# Condensation limit and oxide radius of a SiGe nanowire

A silicon–germanium wire whose silicon is oxidised while its germanium stays behind develops a thinner, Ge-richer core inside an oxide shell. This enrichment is called condensation. Counting atoms gives the core radius at a chosen composition, the smallest radius the core can reach, and the outer radius of the oxide.

## Premises and notation

**P1. Geometry.** The wire is a circular cylinder of length $L$ and initial radius $R_i$, with no oxide at the start. The core remains a circular cylinder and the oxide forms a concentric shell around it. Core and shell both keep the length $L$, and no material crosses the end planes. This is the meaning of a long wire here.

**P2. Complete rejection of germanium.** Oxygen reacts at the surface of the core according to $\mathrm{Si}+\mathrm{O_2}\to\mathrm{SiO_2}$. Each Si atom that leaves the core becomes one $\mathrm{SiO_2}$ unit of the shell and stays in the shell. No Ge atom is oxidised, trapped in the oxide or otherwise lost from the core.

**P3. Fixed, additive volumes.** A Si atom in the core occupies the volume $\Omega_{\mathrm{Si}}$, a Ge atom the volume $\Omega_{\mathrm{Ge}}$, and an $\mathrm{SiO_2}$ unit in the shell the volume $\Omega_{\mathrm{ox}}$. These volumes are independent of composition and stress, so the oxide can change its shape but keeps its volume. There are no voids or gaps, and oxygen on its way through the shell adds no volume. We define

$$r=\frac{\Omega_{\mathrm{ox}}}{\Omega_{\mathrm{Si}}},\qquad k=\frac{\Omega_{\mathrm{Ge}}}{\Omega_{\mathrm{Si}}},$$

and take $r>1$. The ratio $r$ is the volume of oxide produced per volume of silicon consumed.

**P4. Equal atomic volumes in the core.** In Steps 1 to 6 we set $k=1$ and write $\Omega$ for the common atomic volume. Step 7 removes this premise.

The core contains $N_{\mathrm{Si}}$ silicon atoms and $N_{\mathrm{Ge}}$ germanium atoms. Its composition is the mean Ge atom fraction

$$x=\frac{N_{\mathrm{Ge}}}{N_{\mathrm{Si}}+N_{\mathrm{Ge}}}.$$

The subscript $i$ marks the initial state, with $0<x_i<1$. The subscript $f$ marks the state at which oxidation is stopped, with core radius $R_f$ and outer oxide radius $R_{\mathrm{ox}}$. A core radius at an intermediate stage is written $R$, and the distance from the axis is $\rho$.

By P1 and P3, the volume of the core at any stage is

$$\pi R^2L=N_{\mathrm{Si}}\Omega_{\mathrm{Si}}+N_{\mathrm{Ge}}\Omega_{\mathrm{Ge}}. \tag{1}$$

## Step 1. Count the germanium

> **Predict.** The Ge fraction of the core is to be doubled. Which quantity stays fixed while this happens, and must the radius fall by a factor of 2, by $\sqrt2$ or by $2^{1/3}$?

The fixed quantity is $N_{\mathrm{Ge}}$, by P2. With P4, equation (1) says that the core holds $\pi R^2L/\Omega$ atoms in all. A fraction $x$ of them are germanium, so

$$N_{\mathrm{Ge}}=\frac{\pi L}{\Omega}\,xR^2 .$$

Equate the initial and final values of this expression. The factor $\pi L/\Omega$ is the same on both sides, because P1 fixes $L$ and P3 fixes $\Omega$. Cancelling it leaves

$$x_fR_f^2=x_iR_i^2,\qquad R_f=R_i\sqrt{\frac{x_i}{x_f}}. \tag{2}$$

Doubling the Ge fraction therefore halves the cross-section, and the radius falls by $\sqrt2$. The exponent 2 counts the directions in which the core shrinks: the two transverse dimensions contract while the length stays fixed.

Solving (2) for $x_f$ and differentiating gives the enrichment per unit change of radius:

$$\frac{dx_f}{dR_f}=-\frac{2x_iR_i^2}{R_f^3}=-\frac{2x_f}{R_f}. \tag{3}$$

Its magnitude grows as $R_f^{-3}$. Each further nanometre of recession thus raises the Ge fraction by more than the preceding one did.

## Step 2. Find the condensation limit

> **Predict.** Equation (2) gives an arbitrarily large $x_f$ if $R_f$ is made small enough. What runs out first, and at which radius?

The silicon runs out. The number of Si atoms left in the core is the fraction $1-x_f$ of all its atoms. Using (2) to replace $x_fR_f^2$,

$$N_{\mathrm{Si},f}=\frac{\pi L}{\Omega}(1-x_f)R_f^2=\frac{\pi L}{\Omega}\left(R_f^2-x_iR_i^2\right).$$

A number of atoms cannot be negative, so $R_f^2\ge x_iR_i^2$. Equality means that no silicon remains and $x_f=1$. The core is then pure germanium, with radius

$$R_{\mathrm{Ge}}=R_i\sqrt{x_i}. \tag{4}$$

This is the **condensation limit**. A smaller core would require the removal of germanium, which P2 excludes.

The progress towards this limit can be measured by the fraction $f$ of the original silicon that has been oxidised. The definition of $x$ gives $N_{\mathrm{Si}}=N_{\mathrm{Ge}}(1-x)/x$ at each stage. The constant $N_{\mathrm{Ge}}$ cancels in the ratio of final to initial silicon, so

$$f=1-\frac{N_{\mathrm{Si},f}}{N_{\mathrm{Si},i}}=1-\frac{x_i(1-x_f)}{x_f(1-x_i)}=\frac{x_f-x_i}{x_f(1-x_i)}. \tag{5}$$

This runs from $f=0$ at $x_f=x_i$ to $f=1$ at $x_f=1$. No volume entered its derivation, so (5) holds with or without P4.

## Step 3. Allow the germanium to pile up

> **Predict.** Silicon is removed at the surface of the core, so the rejected germanium first collects there. Does a nonuniform distribution change equation (2)? Does the diffusion coefficient appear in it?

Let $c(\rho,t)$ be the local Ge fraction at time $t$, independent of angle and of axial position. For this step, take the lattice sites of the core to be at rest. Let Si and Ge exchange among them according to Fick's law, with an interdiffusion coefficient $D>0$ that may depend on $c$:

$$\frac{\partial c}{\partial t}=\frac1\rho\,\frac{\partial}{\partial\rho}\left(\rho D\,\frac{\partial c}{\partial\rho}\right).$$

A ring of width $d\rho$ contains $2\pi L\rho\,d\rho/\Omega$ sites. The mean fraction is therefore related to the local one by

$$xR^2=2\int_0^{R}c\,\rho\,d\rho .$$

Differentiate with respect to time. The upper limit moves at the rate $\dot R=dR/dt$, so Leibniz's rule adds a boundary term containing the surface value $c_s=c(R,t)$:

$$\frac{d}{dt}\left(xR^2\right)=2\int_0^R\frac{\partial c}{\partial t}\,\rho\,d\rho+2c_sR\dot R .$$

Insert the diffusion equation. The integrand becomes the derivative of $\rho D\,\partial c/\partial\rho$, a quantity that vanishes on the axis for a smooth profile. Hence

$$\frac{d}{dt}\left(xR^2\right)=2R\left[D\left.\frac{\partial c}{\partial\rho}\right|_{R}+c_s\dot R\right].$$

By P2 the left side is zero. Complete rejection is thus equivalent to the boundary condition

$$D\left.\frac{\partial c}{\partial\rho}\right|_{R}=-c_s\dot R. \tag{6}$$

While the core shrinks, $\dot R<0$, and for $c_s>0$ the gradient at the surface is positive. The Ge fraction rises towards the interface, which is the pile-up. Nevertheless $xR^2$ stays constant for any $D$, so (2) holds for the **mean** fraction whatever the profile.

Once oxidation stops, (6) requires zero gradient at the surface. In a steady state $\rho D\,\partial c/\partial\rho$ is independent of $\rho$, and it must then be zero throughout. The steady profile is uniform, with $c=x_f$ everywhere.

The limit (4) is likewise independent of $D$. It is reached if and when all the silicon has been brought to the interface and oxidised.

## Step 4. Count the oxide

> **Predict.** The core shrinks while the shell grows. Does the outer surface of the wire end up inside or outside the original radius $R_i$? Which volume should be multiplied by $r$?

Write (1) for the initial and final states and subtract. The germanium terms cancel by P2. With $\Delta N=N_{\mathrm{Si},i}-N_{\mathrm{Si},f}$ for the number of Si atoms oxidised,

$$\pi L\left(R_i^2-R_f^2\right)=\Delta N\,\Omega_{\mathrm{Si}}. \tag{7}$$

The whole volume lost by the core is silicon volume. No factor $1-x_i$ belongs in (7): the germanium that once lay between $R_f$ and $R_i$ has moved inward and replaced silicon there.

Each of the $\Delta N$ atoms forms one $\mathrm{SiO_2}$ unit. By P1 and P3 these units fill a shell of length $L$ between $R_f$ and $R_{\mathrm{ox}}$:

$$\pi L\left(R_{\mathrm{ox}}^2-R_f^2\right)=\Delta N\,\Omega_{\mathrm{ox}}.$$

Substitute $\Delta N$ from (7), cancel $\pi L$ and use the definition of $r$. The **outer oxide radius** obeys

$$R_{\mathrm{ox}}^2=R_f^2+r\left(R_i^2-R_f^2\right). \tag{8}$$

Subtracting $R_i^2$ from both sides gives

$$R_{\mathrm{ox}}^2-R_i^2=(r-1)\left(R_i^2-R_f^2\right). \tag{9}$$

Since $r>1$, the right side is positive as soon as any silicon has been oxidised. The radii are ordered as $R_f<R_i<R_{\mathrm{ox}}$, and the position of the original surface lies inside the shell.

To express the outer radius through the composition, insert (2) into (8):

$$R_{\mathrm{ox}}=R_i\sqrt{r-(r-1)\frac{x_i}{x_f}}. \tag{10}$$

This increases with $x_f$, so its largest value is reached at the condensation limit:

$$R_{\mathrm{ox}}^{\max}=R_i\sqrt{x_i+r(1-x_i)}. \tag{11}$$

Under the root, the germanium contributes its unchanged share $x_i$ of the initial cross-section. The silicon contributes its share $1-x_i$, enlarged by the factor $r$.

## Step 5. Follow one layer of oxide

> **Predict.** Where in the finished shell is the oxide that formed first? What has happened to its circumference and to its thickness?

For this step, let the oxide move radially, with its layers keeping their order. Let the core radius change by $dR<0$. Per unit length, a silicon volume $-2\pi R\,dR$ disappears and an oxide volume $r$ times as large appears at the interface. The excess is $-2\pi(r-1)R\,dR$.

The older oxide keeps its volume by P3. An existing layer at radius $\rho$ must therefore move outward far enough to enclose this excess:

$$2\pi\rho\,d\rho=-2\pi(r-1)R\,dR .$$

Label a layer by the core radius $a$ at which it formed, so that $\rho=a$ when $R=a$. Integrating from $R=a$ to $R=R_f$ gives

$$\rho^2=a^2+(r-1)\left(a^2-R_f^2\right). \tag{12}$$

The newest layer has $a=R_f$ and lies at the interface. The oldest has $a=R_i$, and for it (12) reproduces (9) with $\rho=R_{\mathrm{ox}}$. The first oxide to form is thus the outer surface, and following its motion gives the same radius as counting its atoms.

A layer formed during a recession of magnitude $da$ starts with thickness $r\,da$. Differentiating (12) at fixed $R_f$ gives its final thickness, $d\rho=(a/\rho)\,r\,da$. Its circumference has been stretched by $\rho/a$ and its thickness reduced by the reciprocal factor. Because $(\rho/a)^2=r-(r-1)R_f^2/a^2$ increases with $a$, the stretch is greatest at the outer surface, where it equals $R_{\mathrm{ox}}/R_i$.

## Step 6. Find the shell thickness

> **Predict.** On a flat surface of fixed area, a recession $\delta$ of the interface produces an oxide of thickness $r\delta$. For the same recession, is the shell on a wire thicker or thinner?

Define the recession $\delta=R_i-R_f$ and the shell thickness $d_{\mathrm{ox}}=R_{\mathrm{ox}}-R_f$. Move $R_f^2$ to the left of (8) and factor both differences of squares:

$$d_{\mathrm{ox}}\left(R_{\mathrm{ox}}+R_f\right)=r\,\delta\left(R_i+R_f\right).$$

It follows that

$$d_{\mathrm{ox}}=r\delta\,\frac{R_i+R_f}{R_{\mathrm{ox}}+R_f}. \tag{13}$$

Step 4 showed that $R_{\mathrm{ox}}>R_i$, so the fraction is smaller than 1 and the shell is thinner than $r\delta$. The oxide is spread around a larger mean circumference than that of the ring which the core has lost.

For the flat limit, put $\epsilon=\delta/R_i$. Equation (9) becomes

$$\frac{R_{\mathrm{ox}}}{R_i}=\sqrt{1+(r-1)\left(2\epsilon-\epsilon^2\right)}.$$

Use $\sqrt{1+u}=1+u/2-u^2/8+O(u^3)$. The term linear in $\epsilon$ is $(r-1)\epsilon$. The quadratic terms are $-(r-1)\epsilon^2/2$ and $-(r-1)^2\epsilon^2/2$, which add to $-r(r-1)\epsilon^2/2$. Subtracting $R_f/R_i=1-\epsilon$ and multiplying by $R_i$ gives

$$d_{\mathrm{ox}}=r\delta-\frac{r(r-1)}{2}\,\frac{\delta^2}{R_i}+O\!\left(\frac{\delta^3}{R_i^2}\right).$$

The flat result $r\delta$ is recovered as $R_i\to\infty$ at fixed $\delta$.

## Step 7. Give germanium its own volume

> **Predict.** Drop P4 and let a Ge atom be larger than a Si atom, so that $k>1$. Which of equations (2), (4) and (8) survives unchanged?

Equation (8) survives. Its derivation used the difference of two core volumes, from which $N_{\mathrm{Ge}}\Omega_{\mathrm{Ge}}$ cancels whatever the value of $\Omega_{\mathrm{Ge}}$. The same holds for its consequences (9) and (13).

Equations (2) and (4) change, because the mean volume per atom now depends on composition. From (1), that mean volume is

$$(1-x)\Omega_{\mathrm{Si}}+x\Omega_{\mathrm{Ge}}=\Omega_{\mathrm{Si}}\left[1+(k-1)x\right].$$

The fraction of the core **volume** occupied by germanium is therefore

$$\phi=\frac{kx}{1+(k-1)x}.$$

The germanium volume $\phi\,\pi R^2L=N_{\mathrm{Ge}}\Omega_{\mathrm{Ge}}$ is constant by P2 and P3. Hence $\phi_fR_f^2=\phi_iR_i^2$, which is (2) with volume fractions in place of atom fractions. Written out,

$$R_f=R_i\sqrt{\frac{x_i}{x_f}\cdot\frac{1+(k-1)x_f}{1+(k-1)x_i}}. \tag{14}$$

At $x_f=1$ we have $\phi_f=1$, and the condensation limit becomes

$$R_{\mathrm{Ge}}=R_i\sqrt{\phi_i}=R_i\sqrt{\frac{kx_i}{1+(k-1)x_i}}. \tag{15}$$

Setting $k=1$ returns (2) and (4). For $k>1$ and $x_f>x_i$, the second fraction under the root in (14) exceeds 1, so the core at a given composition is larger than (2) predicts. By (9), a larger core means a smaller outer radius. Inserting $R_f^2=R_i^2\phi_i/\phi_f$ into (8) shows that (10) and (11) also carry over, with $\phi$ in place of $x$.

## The result and its range

Under P1 to P4, for $x_i\le x_f\le1$,

$$\boxed{\;x_fR_f^2=x_iR_i^2,\qquad R_{\mathrm{Ge}}=R_i\sqrt{x_i},\qquad R_{\mathrm{ox}}^2=R_f^2+r\left(R_i^2-R_f^2\right).\;}$$

Under P1 to P3, with unequal atomic volumes, (14) and (15) replace the first two relations and the third is unchanged. No oxidation rate entered the derivation. Any two oxidation histories that satisfy the premises and take the same wire to the same mean composition therefore end with the same radii.

## Numerical illustration

A Si$_{1-x}$Ge$_x$ wire with $x_i$ = 0.3 and $R_i$ = 15 nm is condensed to $x_f$ = 0.6. We use an assumed oxide-to-silicon volume ratio $r$ = 2.2. We first take $k=1$, and then an assumed ratio $k$ = 1.13. The results are those of the model with these parameters.

> **Predict.** The Ge fraction doubles. Is more or less than half of the silicon consumed? Does the remaining enrichment to pure Ge need a longer or a shorter recession than the one already made?

**Core.** With $k=1$, equation (2) halves $R^2$ from 225.0 nm² to 112.5 nm². The core radius is $R_f$ = 10.61 nm, and the interface has receded by $\delta$ = 4.39 nm. By (5), 71.4 percent of the silicon has been oxidised. This exceeds one half because half of all the atoms have left the core, and every one of them was silicon.

**Shell.** Equation (8) gives $R_{\mathrm{ox}}^2$ = 360.0 nm², so $R_{\mathrm{ox}}$ = 18.97 nm. The shell is 8.37 nm thick, less than the flat-surface value $r\delta$ = 9.67 nm, as (13) requires. The circumference of the oldest oxide has been stretched by a factor of 1.26.

**Limit.** Equation (4) gives $R_{\mathrm{Ge}}$ = 8.22 nm, and (11) gives an outer radius of 20.35 nm at that stage. The further recession needed is 2.39 nm. It is shorter than the recession already made although the remaining rise in composition is larger, in accord with (3).

**Unequal volumes.** Equations (14), (15) and (8) give the last column of the table.

| Quantity | $k=1$ | $k$ = 1.13 |
|---|---|---|
| Core radius $R_f$ (nm) | 10.61 | 10.80 |
| Outer radius $R_{\mathrm{ox}}$ (nm) | 18.97 | 18.84 |
| Shell thickness $d_{\mathrm{ox}}$ (nm) | 8.37 | 8.04 |
| Condensation limit $R_{\mathrm{Ge}}$ (nm) | 8.22 | 8.57 |
| Outer radius at the limit (nm) | 20.35 | 20.17 |

The larger Ge volume raises the core radius by 1.9 percent and the condensation limit by 4.3 percent. It lowers the outer radius at the target composition by 0.71 percent, with the sign derived in Step 7.

Step 7 is illustrated over the whole course of condensation by plotting the core radius and the outer oxide radius against $x_f$ for $k=1$ and $k$ = 1.13, with $R_i$ = 15 nm, $x_i$ = 0.3 and $r$ = 2.2 held fixed. Both radii start from $R_i$; the outer surface moves outward while the core shrinks to its condensation limit at $x_f=1$, which is 8.22 nm for $k=1$ and 8.57 nm for the larger Ge volume. At every $x_f>x_i$, the larger Ge volume gives a slightly larger core and a slightly smaller outer radius.

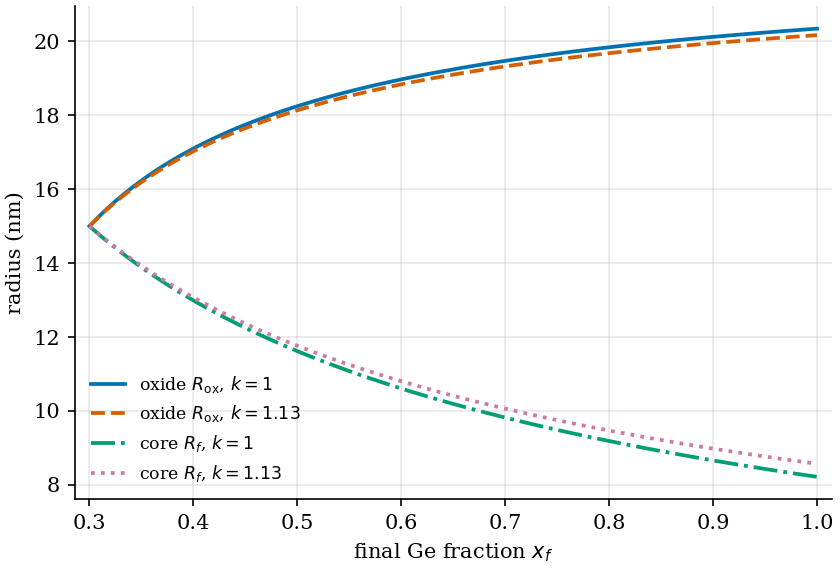

